A Hubbard chain has two limits in which its ground-state energy fits on one line. Take four sites with open ends, hopping $t = 1.39$ eV, on-site repulsion $U$, and three electrons, two up and one down. For small $U$, fill the free-electron levels and add the average repulsion: $E \approx -3.854\,t + U/2$. For $U \to \infty$, double occupancy is forbidden and only the motion of the single hole lowers the energy: $E \to -1.618\,t$. Exact diagonalisation of the same model tells us how far each formula reaches.

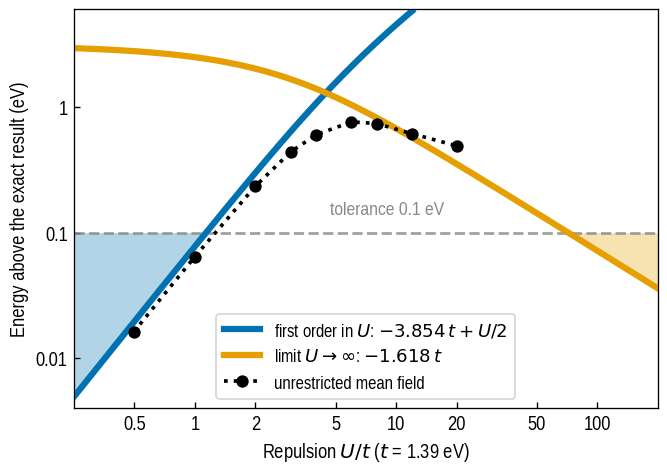

Suppose that an error of 0.1 eV in the total energy is acceptable. The shaded corners then mark the usable ranges: $U/t$ below about 1.1 for the blue formula, above about 70 for the orange one. Between them, choosing the better formula at each $U$ does not suffice. Its worst case lies where the two curves cross; read the height there and compare it with $t$ itself.

The slopes explain why the two ranges begin so differently. On the left, the blue error grows as $U^2$, the first order left out. On the right, the orange error falls only as $1/U$: virtual double occupancy lowers the energy by an amount of order $t^2/U$, and the prefactor is not small. At $U/t = 100$ the curve reads about 0.07 eV, so

$$\Delta E \approx \frac{7\ \text{eV}}{U/t},$$

which returns the limit of 70.

The same powers show what greater accuracy costs. For a tolerance of 0.01 eV, the weak-coupling bound shrinks by $\sqrt{10}$, to about 0.35, while the strong-coupling bound moves out by a full factor of 10, to about 700.

Letting the orbitals adjust to the repulsion gains little at the weak-coupling end. The black points, from collinear unrestricted mean field, cross the dashed line only slightly to the right of the blue curve. Most of the missing $U^2$ energy is correlation, which no single determinant contains.

Timing: the run behind this took 8.7 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
